# The Fer product expansion and its quadratic convergence

## Statement

**Premises.** The state space has finite dimension, and the Hamiltonian $H(t)$ is Hermitian and continuous for $0\le t\le T$. The propagator is the unique solution of

$$\dot U=A_0U,\qquad U(0)=1,\qquad A_0(t)=-\frac{i}{\hbar}H(t). \tag{1}$$

Since $A_0$ is anti-Hermitian, $d(U^\dagger U)/dt=0$, and $U$ is unitary. The norm $\|\cdot\|$ is the operator norm, that is, the largest singular value. It obeys $\|XY\|\le\|X\|\,\|Y\|$ and is unchanged by multiplication with a unitary operator. We write $\mathrm{ad}_FX=[F,X]=FX-XF$, and $\mathrm{ad}_F^{\,j}$ for the $j$-fold nested commutator.

**Definitions.** For $k=1,2,\dots$ the Fer recursion is

$$F_k(t)=\int_0^tA_{k-1}(t')\,dt',\qquad A_k=\sum_{j=1}^{\infty}\frac{(-1)^j\,j}{(j+1)!}\,\mathrm{ad}_{F_k}^{\,j}A_{k-1}. \tag{2}$$

The product of $n$ factors, its error, and the integrated norm of the $n$-th generator are

$$W_n=e^{F_1}e^{F_2}\cdots e^{F_n},\qquad \varepsilon_n=\|U-W_n\|,\qquad K_n(t)=\int_0^t\|A_n(t')\|\,dt',$$

with $W_0=1$. Each new factor is attached on the right.

**Theorem.** Under these premises the following hold for $0\le t\le T$.

**(a) Factorisation.** Every $F_k$ is anti-Hermitian, so every $W_n$ is unitary, and

$$U=W_nU_n,\qquad \dot U_n=A_nU_n,\qquad U_n(0)=1. \tag{3}$$

**(b) Quadratic estimate.** For $n\ge1$,

$$\varepsilon_n\le K_n,\qquad K_n\le\tfrac12K_{n-1}^2. \tag{4}$$

**(c) Convergence.** For $0\le m\le n$,

$$\varepsilon_n\le2\left(\frac{K_m}{2}\right)^{2^{\,n-m}}. \tag{5}$$

In particular $U=e^{F_1}e^{F_2}e^{F_3}\cdots$, with uniform convergence on $[0,T]$, if

$$K_0(T)=\frac1\hbar\int_0^T\|H(t)\|\,dt<2. \tag{6}$$

**(d) Order.** If $H$ is replaced by $\lambda H$, the power series of $F_k$ in $\lambda$ has no term below order $2^{k-1}$. The power series of $W_n$ and $U$ agree through order $2^n-1$.

## Proof

### Step 1. The derivative of an exponential

Let $F(t)$ be continuously differentiable, and set $G(x)=e^{-xF}\,\partial_te^{xF}$ for a real parameter $x$. Using $\partial_xe^{xF}=Fe^{xF}$ and exchanging the two derivatives gives

$$\partial_xG=-e^{-xF}F\,\partial_te^{xF}+e^{-xF}\left(\dot Fe^{xF}+F\,\partial_te^{xF}\right)=e^{-xF}\dot Fe^{xF}.$$

Since $G(0)=0$, integration from $x=0$ to $x=1$ yields

$$e^{-F}\frac{d}{dt}e^{F}=\int_0^1e^{-xF}\dot F\,e^{xF}\,dx. \tag{7}$$

### Step 2. Splitting off one factor

Suppose that $\dot U_{k-1}=A_{k-1}U_{k-1}$ and $U_{k-1}(0)=1$, with $A_{k-1}$ continuous. For $k=1$ this is (1), with $U_0=U$. Abbreviate $A=A_{k-1}$ and $F=F_k$, so that $\dot F=A$ and $F(0)=0$.

Define $U_k$ by $U_{k-1}=e^FU_k$. Then $U_k(0)=1$, and the product rule gives

$$\left(\frac{d}{dt}e^F\right)U_k+e^F\dot U_k=Ae^FU_k.$$

Multiply from the left by $e^{-F}$ and use (7):

$$\dot U_k=\left[g(1)-\int_0^1g(x)\,dx\right]U_k,\qquad g(x)=e^{-xF}Ae^{xF}. \tag{8}$$

The function $g$ obeys $g'=-\mathrm{ad}_F\,g$ with $g(0)=A$. Hence

$$g(x)=\sum_{j=0}^\infty\frac{(-x)^j}{j!}\,\mathrm{ad}_F^{\,j}A.$$

Because $\|\mathrm{ad}_F^{\,j}A\|\le(2\|F\|)^j\|A\|$, this series converges absolutely and uniformly for $0\le x\le1$ and $0\le t\le T$. It may therefore be integrated term by term. The coefficient of $\mathrm{ad}_F^{\,j}A$ in the bracket of (8) is

$$(-1)^j\left[\frac1{j!}-\frac1{(j+1)!}\right]=\frac{(-1)^j\,j}{(j+1)!}.$$

It vanishes for $j=0$, so the term without a commutator cancels. The bracket is thus the operator $A_k$ of (2), and it is continuous in $t$. Induction on $k$ gives (3).

### Step 3. Unitarity

If $A_{k-1}$ is anti-Hermitian, so is its integral $F_k$, and $e^{xF_k}$ is unitary for real $x$. Then $g(x)$, a unitary transform of $A_{k-1}$, is anti-Hermitian. By (8) the same is true of $A_k$. The induction starts from $A_0$, so all $F_k$ are anti-Hermitian. Consequently $W_n$ and $U_n=W_n^\dagger U$ are unitary. This completes (a).

### Step 4. The quadratic estimate

Integration by parts gives $\int_0^1xg'(x)\,dx=g(1)-\int_0^1g(x)\,dx$. With $g'(x)=-e^{-xF}[F,A]e^{xF}$, the generator takes the form

$$A_k=-\int_0^1x\,e^{-xF_k}\,[F_k,A_{k-1}]\,e^{xF_k}\,dx. \tag{9}$$

The unitary factors leave the norm unchanged, and $\int_0^1x\,dx=\tfrac12$. Therefore

$$\|A_k\|\le\tfrac12\,\|[F_k,A_{k-1}]\|\le\|F_k\|\,\|A_{k-1}\|.$$

By the definitions, $\|F_k\|\le K_{k-1}$ and $\|A_{k-1}\|=\dot K_{k-1}$. It follows that

$$\dot K_k\le K_{k-1}\dot K_{k-1}=\frac{d}{dt}\left(\tfrac12K_{k-1}^2\right).$$

Both $K_k$ and $K_{k-1}$ vanish at $t=0$, so integration gives $K_k\le\tfrac12K_{k-1}^2$.

For the error, (3) gives

$$U-W_n=W_n(U_n-1)=W_n\int_0^tA_n(t')\,U_n(t')\,dt'.$$

Since $W_n$ and $U_n$ are unitary, taking norms yields $\varepsilon_n\le K_n$. This proves (b).

### Step 5. Convergence

The second inequality in (4) can be written $K_n/2\le(K_{n-1}/2)^2$. Applying it $n-m$ times and using $\varepsilon_n\le K_n$ gives (5).

The function $K_0(t)$ does not decrease, so (5) with $m=0$ bounds the error on the whole interval by $2[K_0(T)/2]^{2^n}$. Under condition (6) this bound tends to zero, which proves (c). The convergence is quadratic in the sense that each further factor squares the quantity $[K_0(T)/2]^{2^n}$.

Three consequences follow.

- For $0<K_0(T)<2$ and a tolerance $0<\eta<2$, the error is at most $\eta$ once $2^n\ge\ln(2/\eta)/\ln[2/K_0(T)]$.
- By (5), the product also converges if $K_m(T)<2$ for some later index $m$.
- For normalised states, the transition amplitudes computed from $U$ and from $W_n$ differ by at most $\varepsilon_n$, and each has modulus at most 1. The two transition probabilities therefore differ by at most $2\varepsilon_n$.

### Step 6. The order in the coupling

Replace $A_0$ by $\lambda A_0$, and let $K_0$ keep its value for $\lambda=1$. For real $\lambda$, Steps 4 and 5 give

$$\|F_k\|\le2\left(\frac{|\lambda|K_0}{2}\right)^{2^{k-1}},\qquad \|U-W_n\|\le2\left(\frac{|\lambda|K_0}{2}\right)^{2^n}. \tag{10}$$

All operators here are entire functions of $\lambda$. For $U$ this follows from the Dyson series, obtained by iterating (1), whose $j$-th term has norm at most $(|\lambda|K_0)^j/j!$. For $F_k$ and $A_k$ it follows by induction, because the time integral preserves analyticity and the series in (2) converges uniformly on bounded sets of $\lambda$.

An entire function that is $O(\lambda^N)$ along the real axis has no Taylor coefficient below order $N$. Applied to (10), this proves (d).

The first coefficient that (d) allows obeys a recursion of its own. Write $A_k=\lambda^{2^k}B_k+\dots$, with $B_0=A_0$. The $j$-th term of (2) has order at least $(j+1)2^{k-1}$, so the terms with $j\ge2$ do not contribute at order $2^k$. The term $j=1$ gives

$$B_k(t)=-\frac12\left[\int_0^tB_{k-1}(t')\,dt',\;B_{k-1}(t)\right]. \tag{11}$$

If the values of $B_{k-1}$ at different times commute, then $B_k=0$, and $A_k$ starts at an order higher than $2^k$.

## Closed recursion for two levels

Let $H$ be a traceless $2\times2$ matrix and $\boldsymbol\sigma$ the vector of Pauli matrices. Define real vectors $\mathbf a_k$ and $\mathbf f_k$ by

$$A_k=-\tfrac i2\,\mathbf a_k\cdot\boldsymbol\sigma,\qquad F_k=-\tfrac i2\,\mathbf f_k\cdot\boldsymbol\sigma.$$

From $(\mathbf a\cdot\boldsymbol\sigma)^2=|\mathbf a|^2$ follow $\|A_k\|=|\mathbf a_k|/2$ and

$$e^{F_k}=\cos\frac{\varphi_k}{2}-i\,\frac{\mathbf f_k\cdot\boldsymbol\sigma}{\varphi_k}\sin\frac{\varphi_k}{2},\qquad\varphi_k=|\mathbf f_k|. \tag{12}$$

The relation $[\mathbf f\cdot\boldsymbol\sigma,\mathbf a\cdot\boldsymbol\sigma]=2i(\mathbf f\times\mathbf a)\cdot\boldsymbol\sigma$ shows that $\mathrm{ad}_F$ acts on $\mathbf a$ as the cross product with $\mathbf f$. Three such products equal $-\varphi^2$ times one. The odd and the even terms of (2) therefore each collect into a single vector:

$$\mathbf a_k=-p(\varphi_k)\,\mathbf f_k\times\mathbf a_{k-1}+q(\varphi_k)\,\mathbf f_k\times(\mathbf f_k\times\mathbf a_{k-1}). \tag{13}$$

Splitting $j/(j+1)!$ as in Step 2 reduces the two coefficients to sine and cosine series:

$$p(\varphi)=\sum_{l=0}^\infty\frac{(2l+1)(-\varphi^2)^l}{(2l+2)!}=\frac{\varphi\sin\varphi+\cos\varphi-1}{\varphi^2},$$

$$q(\varphi)=\sum_{l=0}^\infty\frac{(2l+2)(-\varphi^2)^l}{(2l+3)!}=\frac{\sin\varphi-\varphi\cos\varphi}{\varphi^3}.$$

Both functions are even, with $p(0)=\tfrac12$ and $q(0)=\tfrac13$.

## Illustration: a detuned rectangular pulse on the ¹³³Cs clock transition

### Model

The two clock states $|g\rangle$ and $|e\rangle$ are modelled as a closed two-level system with splitting $\hbar\omega_0$ and $\sigma_z|e\rangle=|e\rangle$. During the pulse, $0\le t\le\tau$, the drive is assumed to be a rotating field of angular frequency $\omega$ and constant Rabi frequency $\Omega>0$:

$$H_{\rm lab}=\frac{\hbar\omega_0}{2}\sigma_z+\frac{\hbar\Omega}{2}(\sigma_x\cos\omega t+\sigma_y\sin\omega t).$$

Rotations about the $z$ axis obey

$$e^{-i\chi\sigma_z/2}\,\sigma_x\,e^{i\chi\sigma_z/2}=\sigma_x\cos\chi+\sigma_y\sin\chi. \tag{14}$$

Multiplying the state by $e^{i\omega_0t\sigma_z/2}$ leaves the populations unchanged, removes the first term of $H_{\rm lab}$, and turns the drive back by the angle $\omega_0t$. With the detuning $\delta=\omega-\omega_0$, the Hamiltonian in this interaction picture is

$$H=\frac\hbar2\,\mathbf a_0\cdot\boldsymbol\sigma,\qquad\mathbf a_0=\Omega\,(\cos\delta t,\ \sin\delta t,\ 0).$$

Thus $K_0(\tau)=\Omega\tau/2$. By (6) the product converges at every detuning if the pulse area satisfies $\Omega\tau<4$, which includes areas $\pi/2$ and $\pi$. At $\delta=0$ the operators $F_1$ and $A_0$ commute, so $A_1=0$ and $U=e^{F_1}$ for any area. Condition (6) is therefore sufficient but not necessary.

For comparison, (1) can be solved in closed form. By (14), the substitution $U=e^{-i\delta t\sigma_z/2}V$ gives $V$ the constant Hamiltonian $\hbar(\Omega\sigma_x-\delta\sigma_z)/2$. With $\Omega_R=\sqrt{\Omega^2+\delta^2}$,

$$U=e^{-i\delta t\sigma_z/2}\left[\cos\frac{\Omega_Rt}{2}-i\,\frac{\Omega\sigma_x-\delta\sigma_z}{\Omega_R}\sin\frac{\Omega_Rt}{2}\right]. \tag{15}$$

The transition probability at the end of the pulse is

$$P=|\langle e|U(\tau)|g\rangle|^2=\frac{\Omega^2}{\Omega_R^2}\sin^2\frac{\Omega_R\tau}{2}. \tag{16}$$

### The Fer factors

Let $\delta\ne0$ and $\beta=\delta t/2$. The vectors $\mathbf u=(\cos\beta,\sin\beta,0)$, $\mathbf v=(-\sin\beta,\cos\beta,0)$ and $\hat{\mathbf z}$ form a right-handed orthonormal triad. Integration of $\mathbf a_0$ gives

$$\mathbf f_1=\phi\,\mathbf u,\qquad\phi=\frac{2\Omega}{\delta}\sin\beta,\qquad\varphi_1=|\phi|.$$

In this triad $\mathbf a_0=\Omega(\mathbf u\cos\beta+\mathbf v\sin\beta)$, and $\Omega\sin\beta=\delta\phi/2$. The cross products in (13) are then

$$\mathbf f_1\times\mathbf a_0=\tfrac12\delta\phi^2\,\hat{\mathbf z},\qquad\mathbf f_1\times(\mathbf f_1\times\mathbf a_0)=-\tfrac12\delta\phi^3\,\mathbf v,$$

so that

$$\mathbf a_1=-\frac\delta2\left[(\phi\sin\phi+\cos\phi-1)\,\hat{\mathbf z}+(\sin\phi-\phi\cos\phi)\,\mathbf v\right]. \tag{17}$$

Here $\Omega$ plays the part of $\lambda$. The lowest term of (17) is $-(\Omega^2/\delta)\sin^2\beta\;\hat{\mathbf z}$, and its integral is

$$\mathbf f_2=-\frac{\Omega^2}{2\delta^2}(\delta t-\sin\delta t)\,\hat{\mathbf z}+O(\Omega^3).$$

The second exponent thus starts at order 2, the lowest that (d) allows. Its leading term comes from a coefficient $B_1$ proportional to $\sigma_z$ at all times, so (11) gives $B_2=0$. For this pulse $A_2$, $F_3$ and $\varepsilon_2$ are therefore $O(\Omega^5)$, and two factors reproduce $U$ through order 4, one order more than (d) guarantees.

### Numbers

Take an assumed duration $\tau$ = 10 ms, an assumed Rabi frequency $\Omega/2\pi$ = 25 Hz and an assumed detuning $\delta/2\pi$ = 40 Hz. The results are those of the model with these parameters. The pulse area is $\pi/2$, and $\delta\tau$ = 2.51. Condition (6) is met, since $K_0(\tau)$ = 0.785. Quadrature of $|\mathbf a_1|/2$ gives $K_1(\tau)$ = 0.183, below the limit $K_0^2/2$ = 0.308 set by (4).

The vector $\mathbf f_2(t)$ follows by quadrature of (17). Inserting it in (13) gives $\mathbf a_2$, and a further quadrature gives $\mathbf f_3$. At $t=\tau$ the components are:

| $k$ | $f_{k,x}$ | $f_{k,y}$ | $f_{k,z}$ |
|---|---|---|---|
| 1 | 0.3674 | 1.131 | 0 |
| 2 | 0.1717 | −0.1211 | −0.2915 |
| 3 | −0.00103 | 0.00597 | −0.00316 |

The products $W_n$ are formed with (12) and compared with (15). Both are unitary with unit determinant, so their difference has rows of the form $(r,s)$ and $(-s^*,r^*)$. Such a matrix is a multiple of a unitary one, and its norm $\varepsilon_n$ is the length of either column. The table lists this error, the bounds (5), and the probability $P_n=|\langle e|W_n(\tau)|g\rangle|^2$.

| $n$ | $P_n$ | $\varepsilon_n$ | Bound (5), $m=1$ | Bound (5), $m=0$ |
|---|---|---|---|---|
| 1 | 0.3136228 | 0.179 | 0.183 | 0.308 |
| 2 | 0.2760761 | 0.00342 | 0.0168 | 0.0476 |
| 3 | 0.2786847 | 1.7 × 10⁻⁶ | 1.41 × 10⁻⁴ | 0.00113 |

Equation (16) gives $P$ = 0.2786842, and each $P_n$ lies within $2\varepsilon_n$ of this value. Every error lies below both of its bounds. The second and the third factor each reduce the error to less than half the square of its previous value.

The errors $\varepsilon_1$ and $\varepsilon_2$ are compared in the figure with the bounds (5) for $m=0$, at $\Omega/2\pi$ = 1.25, 2.5 and 25 Hz, with $\tau$ = 10 ms and $\delta/2\pi$ = 40 Hz held fixed. The power laws drawn through the middle points show that $\varepsilon_1$ scales as $\Omega^2$, like its bound, whereas $\varepsilon_2$ scales as $\Omega^5$, one order higher than its bound. The two bounds meet at $K_0(\tau)=2$, or $\Omega/2\pi$ = 63.7 Hz, from where on condition (6) no longer guarantees convergence.

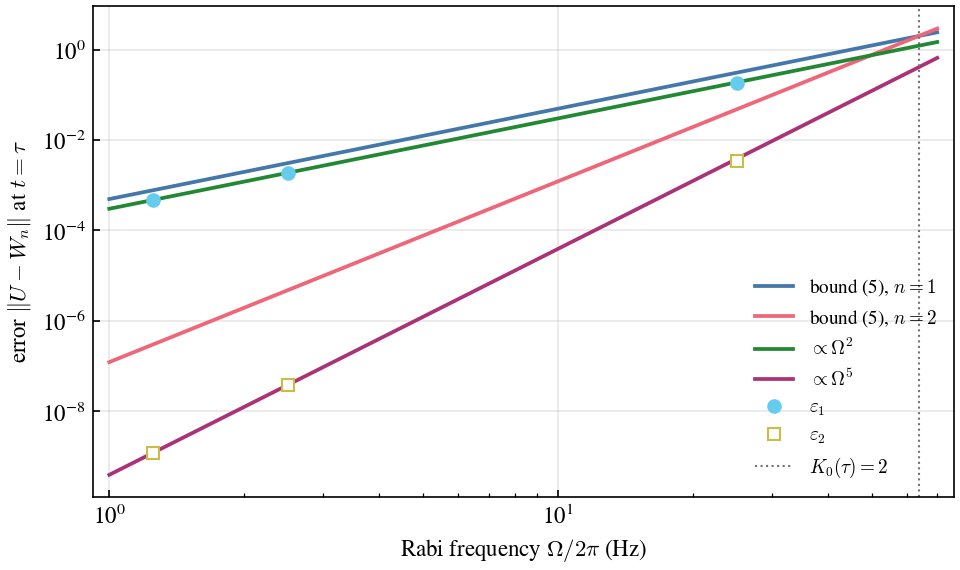

